\section*{Premises and conventions}

I want to know how an error in a trial state passes into its energy and into its other expectation values. The inner product is antilinear in its first argument. My premises are:
\begin{itemize}
\item $H$ is self-adjoint and bounded below. Its spectrum begins at a nondegenerate eigenvalue $E_0$ with normalised eigenvector $\psi_0$.
\item The trial vector $\varphi$ is normalised, has a finite energy expectation value, and satisfies $S=\langle\psi_0|\varphi\rangle\neq0$.
\item $A$ is Hermitian, and the matrix elements of $A$ written below are finite.
\end{itemize}
For a vector outside the operator domain of $H$ but with finite energy, $\langle\chi|H|\chi\rangle$ denotes the quadratic form of $H$.

\section*{Splitting the trial vector}

Expectation values do not change when a vector is multiplied by a nonzero number, so I may replace $\varphi$ by $\varphi/S$. The part of $\varphi/S$ along $\psi_0$ is $\psi_0$ itself. The remainder $\varphi/S-\psi_0$ is orthogonal to $\psi_0$, and its squared norm is
\begin{equation}
\left\|\frac{\varphi}{S}-\psi_0\right\|^2=\frac{1}{|S|^2}-1-1+1=\frac{1}{|S|^2}-1\equiv\varepsilon^2,\qquad \varepsilon\ge0 .
\label{eq:eps}
\end{equation}
If $\varepsilon=0$, the trial vector is the ground state up to a phase. If $\varepsilon>0$, I divide the remainder by $\varepsilon$ and call the result $\chi$:
\begin{equation}
\psi=\frac{\varphi}{S}=\psi_0+\varepsilon\chi,\qquad \langle\chi|\chi\rangle=1,\qquad \langle\psi_0|\chi\rangle=0 .
\label{eq:split}
\end{equation}
Any phase is carried by $\chi$, so $\varepsilon$ is real. The cross terms in the norm vanish by orthogonality, and
\begin{equation}
\langle\psi|\psi\rangle=1+\varepsilon^2 .
\label{eq:norm}
\end{equation}
To speak of orders in $\varepsilon$, I hold the direction $\chi$ fixed and let $\varepsilon$ vary.

\section*{The energy error}

I expand the expectation value of $H-E_0$ in the unnormalised vector $\psi$:
\begin{equation}
\langle\psi|H-E_0|\psi\rangle
=\langle\psi_0|H-E_0|\psi_0\rangle
+2\varepsilon\,\mathrm{Re}\,\langle\chi|(H-E_0)\psi_0\rangle
+\varepsilon^2\langle\chi|H-E_0|\chi\rangle .
\end{equation}
Since $(H-E_0)\psi_0=0$, the first two terms vanish. Division by the norm \eqref{eq:norm} gives
\begin{equation}
E-E_0=\frac{\varepsilon^2K}{1+\varepsilon^2},\qquad K=\langle\chi|H-E_0|\chi\rangle .
\label{eq:energy}
\end{equation}
This is an identity in $\varepsilon$; no term has been dropped.

The sign of $K$ follows from the premises. The spectrum of $H-E_0$ is nonnegative, so $K\ge0$. If $K$ were zero, then $\|(H-E_0)^{1/2}\chi\|^2=0$, and $\chi$ would be an eigenvector of $H$ at $E_0$. Nondegeneracy would make it proportional to $\psi_0$, against $\langle\psi_0|\chi\rangle=0$. Hence $K>0$: the energy error is positive for $\varepsilon>0$, and its leading term is $K\varepsilon^2$.

\section*{The error of another property}

Let $A_0=\langle\psi_0|A|\psi_0\rangle$, and define the two numbers
\begin{equation}
c=\mathrm{Re}\,\langle\psi_0|A|\chi\rangle,\qquad B=\langle\chi|A|\chi\rangle .
\end{equation}
Hermiticity makes the two cross terms complex conjugates of each other, so
\begin{equation}
\langle\psi|A|\psi\rangle=A_0+2\varepsilon c+\varepsilon^2B .
\end{equation}
I divide by $1+\varepsilon^2$ and subtract $A_0=A_0(1+\varepsilon^2)/(1+\varepsilon^2)$:
\begin{equation}
\langle A\rangle-A_0=\frac{2\varepsilon c+\varepsilon^2(B-A_0)}{1+\varepsilon^2}.
\label{eq:property}
\end{equation}
To isolate the linear term, I subtract $2\varepsilon c$ from both sides and collect the numerator:
\begin{equation}
\langle A\rangle-A_0-2\varepsilon c=\frac{\varepsilon^2\,(B-A_0-2\varepsilon c)}{1+\varepsilon^2}=O(\varepsilon^2).
\label{eq:remainder}
\end{equation}
Thus the error is linear in $\varepsilon$ whenever $c\neq0$. The energy differs because the eigenvalue equation removes its cross term.

I can also express the property error through the energy error. With $\delta E=E-E_0$, equation \eqref{eq:energy} gives $\varepsilon^2=\delta E/(K-\delta E)$, where $\delta E<K$. Hence $\varepsilon=\sqrt{\delta E/K}\,[1+O(\delta E)]$, and \eqref{eq:remainder} becomes
\begin{equation}
\langle A\rangle-A_0=2c\,\sqrt{\frac{\delta E}{K}}+O(\delta E).
\end{equation}
Along a fixed direction with $c\neq0$, the property error therefore goes as the square root of the energy error.

\section*{When the linear term is present}

Suppose that $\psi_0$ lies in the domain of $A$. I split $A\psi_0$ into parts along and orthogonal to $\psi_0$:
\begin{equation}
A\psi_0=A_0\psi_0+\sigma\eta,\qquad \langle\eta|\eta\rangle=1,\quad\langle\psi_0|\eta\rangle=0,\quad
\sigma^2=\langle A\psi_0|A\psi_0\rangle-A_0^2 .
\end{equation}
Since $\chi$ is orthogonal to $\psi_0$, this yields
\begin{equation}
c=\sigma\,\mathrm{Re}\,\langle\eta|\chi\rangle,\qquad |c|\le\sigma ,
\end{equation}
by the Cauchy--Schwarz inequality. If $\sigma>0$ and $\eta$ has finite expectation values of $H$ and $A$, the choice $\chi=\eta$ is admissible and gives $c=\sigma$. If $\sigma=0$, then $c=0$ for every $\chi$. The deciding question is thus whether $\psi_0$ is an eigenvector of $A$.

If $A$ commutes with $H$ and $A\psi_0$ lies in the domain of $H$, then $HA\psi_0=AH\psi_0=E_0A\psi_0$. Nondegeneracy makes $A\psi_0$ a multiple of $\psi_0$, and the linear term vanishes. The converse fails, as the matrices
\begin{equation}
H=\begin{pmatrix}0&0&0\\0&1&0\\0&0&2\end{pmatrix},\qquad
A=\begin{pmatrix}0&0&0\\0&0&1\\0&1&0\end{pmatrix},\qquad
[H,A]=\begin{pmatrix}0&0&0\\0&0&-1\\0&1&0\end{pmatrix}
\end{equation}
prove: they do not commute, yet $A\psi_0=0$ for $\psi_0=(1,0,0)^T$.

For the density at a point I use the functional $|\psi(0)|^2/\langle\psi|\psi\rangle$ on functions continuous at the origin. Expanding $|\psi_0(0)+\varepsilon\chi(0)|^2$ reproduces \eqref{eq:property} with $A_0=|\psi_0(0)|^2$, $c=\mathrm{Re}\,[\psi_0(0)^*\chi(0)]$ and $B=|\chi(0)|^2$.

\section*{A hydrogenic donor and its exact ground state}

I take a model shallow donor in a doped semiconductor: one isotropic parabolic band with effective mass $m^*$, relative permittivity $\kappa$, and a point charge $+e$ binding one electron. The envelope function $\psi$ obeys
\begin{equation}
H=-\frac{\hbar^2}{2m^*}\nabla^2-\frac{e^2}{4\pi\epsilon_0\kappa r}.
\end{equation}
For $m^*=m_e$ and $\kappa=1$ this is hydrogen with a fixed proton. With
\begin{equation}
a^*=\frac{4\pi\epsilon_0\kappa\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}},\qquad \mathbf r=a^*\mathbf x,
\end{equation}
I get $H=E^*h$, where $h=-\tfrac12\nabla_x^2-1/x$. Relative errors in this model therefore do not depend on $m^*$ or $\kappa$, and they hold for hydrogen too.

To find the ground state I complete a square. For smooth $u$ decaying at infinity, $\nabla\cdot\hat{\mathbf x}=2/x$ and integration by parts give
\begin{equation}
\frac12\int|\nabla u+\hat{\mathbf x}u|^2d^3x
=\frac12\int|\nabla u|^2d^3x-\int\frac{|u|^2}{x}d^3x+\frac12\int|u|^2d^3x
=\langle u|h+\tfrac12|u\rangle .
\label{eq:square}
\end{equation}
The surface term at the origin vanishes because the area of a small sphere does. By density, the identity extends to all $u$ with finite kinetic energy. The left side is nonnegative, and it is zero when $\nabla(e^{x}u)=0$. The ground state is thus nondegenerate, with
\begin{equation}
u_0=\pi^{-1/2}e^{-x},\qquad e_0=-\tfrac12,\qquad \langle x\rangle_0=4\int_0^\infty x^3e^{-2x}dx=\tfrac32,\qquad u_0(0)^2=\frac1\pi .
\end{equation}

\section*{The optimal Gaussian}

My trial function is $g=(2b/\pi)^{3/4}e^{-bx^2}$ with $b>0$. Writing $M_n=\int_0^\infty x^ne^{-2bx^2}dx$, I have
\begin{equation}
M_1=\frac1{4b},\qquad M_2=\frac1{8b}\sqrt{\frac{\pi}{2b}},\qquad M_3=\frac1{8b^2},\qquad M_4=\frac{3}{4b}M_2 .
\end{equation}
The normalisation follows from $4\pi(2b/\pi)^{3/2}M_2=1$. Since $|\nabla g|^2=4b^2x^2g^2$, the energy and the mean radius are
\begin{equation}
e(b)=2b^2\frac{M_4}{M_2}-\frac{M_1}{M_2}=\frac{3b}{2}-2\sqrt{\frac{2b}{\pi}},\qquad
\langle x\rangle_g=\frac{M_3}{M_2}=\sqrt{\frac{2}{\pi b}} .
\end{equation}
The derivative $e'(b)=\tfrac32-\sqrt{2/(\pi b)}$ increases with $b$, so its zero is the minimum:
\begin{equation}
b=\frac{8}{9\pi},\qquad e_g=-\frac{4}{3\pi},\qquad \langle x\rangle_g=\frac32,\qquad g(0)^2=\frac{64}{27\pi^3}.
\label{eq:gauss}
\end{equation}
The condition $e'(b)=0$ reads $\langle x\rangle_g=\tfrac32$, so the optimal Gaussian has the exact mean radius. This does not contradict a linear error: in \eqref{eq:property} the linear and quadratic terms can cancel at one finite $\varepsilon$. I now compute both.

\section*{Mixing coefficient and direction of the error}

Let $J_n=\int_0^\infty x^ne^{-x-bx^2}dx$ at the optimal $b$. Completing the square in the exponent gives $J_0$, and integrating total derivatives gives the others:
\begin{equation}
J_0=\frac12\sqrt{\frac{\pi}{b}}\,e^{1/(4b)}\,\mathrm{erfc}\!\left(\frac{1}{2\sqrt b}\right),\quad
J_1=\frac{1-J_0}{2b},\quad J_2=\frac{J_0-J_1}{2b},\quad J_3=\frac{2J_1-J_2}{2b}.
\end{equation}
The overlap is $S=\langle u_0|g\rangle=4\sqrt\pi\,(2b/\pi)^{3/4}J_2$. Equations \eqref{eq:eps} and \eqref{eq:split} then fix $\varepsilon_g=\sqrt{1/S^2-1}$ and $\chi=(g/S-u_0)/\varepsilon_g$.

For the radius, $\langle u_0|x|g\rangle/S=J_3/J_2$, which gives
\begin{equation}
c_x=\langle u_0|x|\chi\rangle=\frac{1}{\varepsilon_g}\left(\frac{J_3}{J_2}-\frac32\right).
\end{equation}
With $\langle x\rangle_g=\tfrac32$ and $1/S^2=1+\varepsilon_g^2$, the quadratic coefficient satisfies
\begin{equation}
\varepsilon_g^2\left(\langle\chi|x|\chi\rangle-\tfrac32\right)
=\tfrac32(1+\varepsilon_g^2)-\frac{2J_3}{J_2}+\tfrac32-\tfrac32\varepsilon_g^2
=-2\varepsilon_gc_x ,
\end{equation}
which is the cancellation. To separate the orders, I keep $\chi$ and scale the admixture, $u_s=u_0+s\varepsilon_g\chi$ with $0\le s\le1$. At $s=1$ this is the Gaussian up to normalisation. Equations \eqref{eq:energy} and \eqref{eq:property} become
\begin{align}
\delta e(s)&=\frac{s^2\varepsilon_g^2K}{1+s^2\varepsilon_g^2},\qquad
K=\left(\frac12-\frac{4}{3\pi}\right)\frac{1+\varepsilon_g^2}{\varepsilon_g^2},\\
\delta x(s)&=\frac{2\varepsilon_gc_x\,s(1-s)}{1+s^2\varepsilon_g^2},\\
\delta\rho(s)&=\frac{2s\varepsilon_g\pi^{-1/2}\chi(0)+s^2\varepsilon_g^2\left[\chi(0)^2-1/\pi\right]}{1+s^2\varepsilon_g^2}.
\end{align}
Here $K$ is in units of $E^*$, and $\delta\rho$ is the error of the density at the donor in units of $a^{*-3}$.

\section*{Numerical illustration}

I assume $m^*/m_e=$ 0.2 and $\kappa=$ 12, so the energies and lengths below belong to this model. Then $a^*=$ 3.18 nm and $E^*=$ 37.8 meV. The exact and Gaussian values are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Exact & Gaussian\\
\hline
Energy (meV) & −18.9 & −16.0\\
$\langle r\rangle$ (nm) & 4.76 & 4.76\\
$|\psi(0)|^2$ (cm$^{-3}$) & 9.94 × 10¹⁸ & 2.39 × 10¹⁸\\
\hline
\end{tabular}
\end{center}

The overlap is $S=$ 0.9782, which gives $\varepsilon_g=$ 0.212. The coefficients are $K=$ 1.75, $c_x=$ −0.0999 and $\chi(0)=$ −1.33 in the scaled units. For $\langle x\rangle$ at $s=1$, the linear term in \eqref{eq:property} contributes −0.0406 and the quadratic term contributes 0.0406.

Scaling the admixture gives these errors, in percent of $|E_0|$, of the exact $\langle r\rangle$ and of the exact $|\psi(0)|^2$:

\begin{center}
\begin{tabular}{cccc}
\hline
$s$ & Energy (\%) & $\langle r\rangle$ (\%) & $|\psi(0)|^2$ (\%)\\
\hline
1 & 15.1 & 0 & −76.0\\
0.1 & 0.158 & −0.254 & −9.77\\
0.01 & 0.00158 & −0.0280 & −0.996\\
\hline
\end{tabular}
\end{center}

From the second row to the third, $s$ falls by a factor of 10. The energy error falls by a factor of 100, the radius error by 9.09 and the density error by 9.81. The first follows $s^2$; the other two approach proportionality to $s$ as their quadratic terms fade. In the last row both property errors exceed the energy error in relative size, although at $s=1$ the radius error is zero.

How fast does each error shrink as the trial state approaches the ground state? The magnitudes of the three relative errors are plotted against $s$ on logarithmic axes, with the direction $\chi$ held fixed at that of the optimal Gaussian. At small $s$ the energy curve is twice as steep as the other two; it lies below the density curve throughout and drops below the radius curve at $s\approx$ 0.15, while the radius error also dips towards its zero at $s=1$.

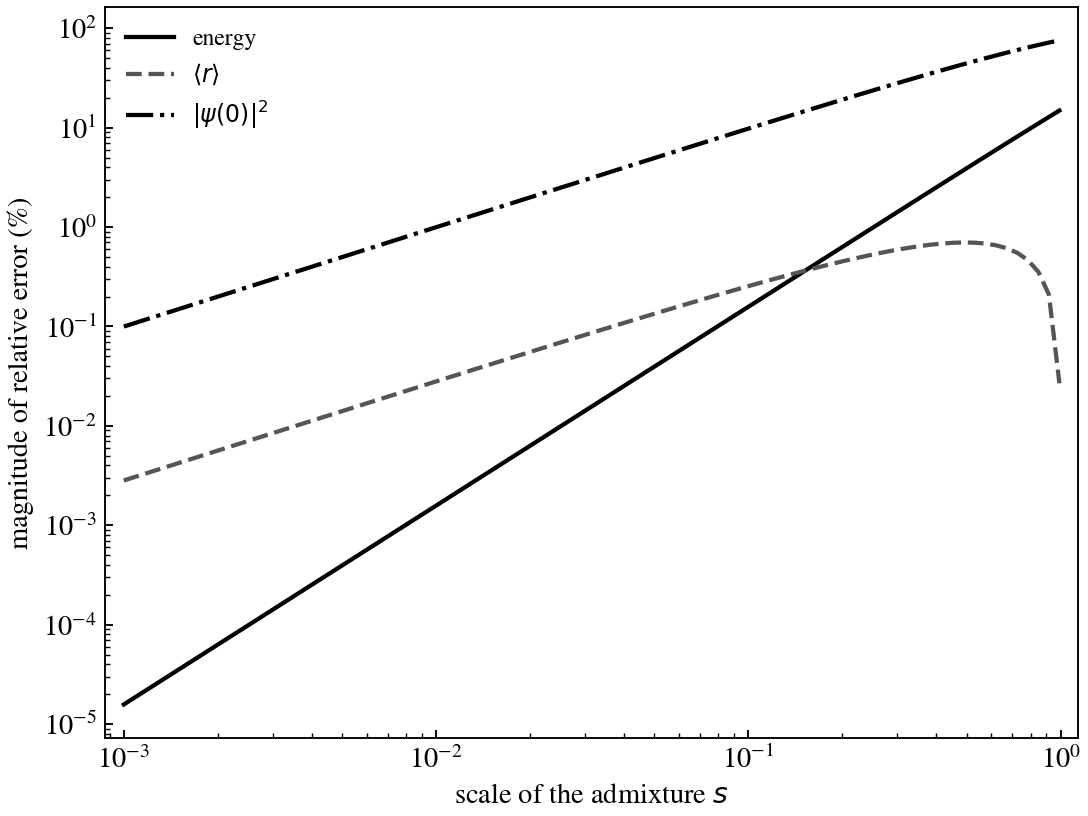

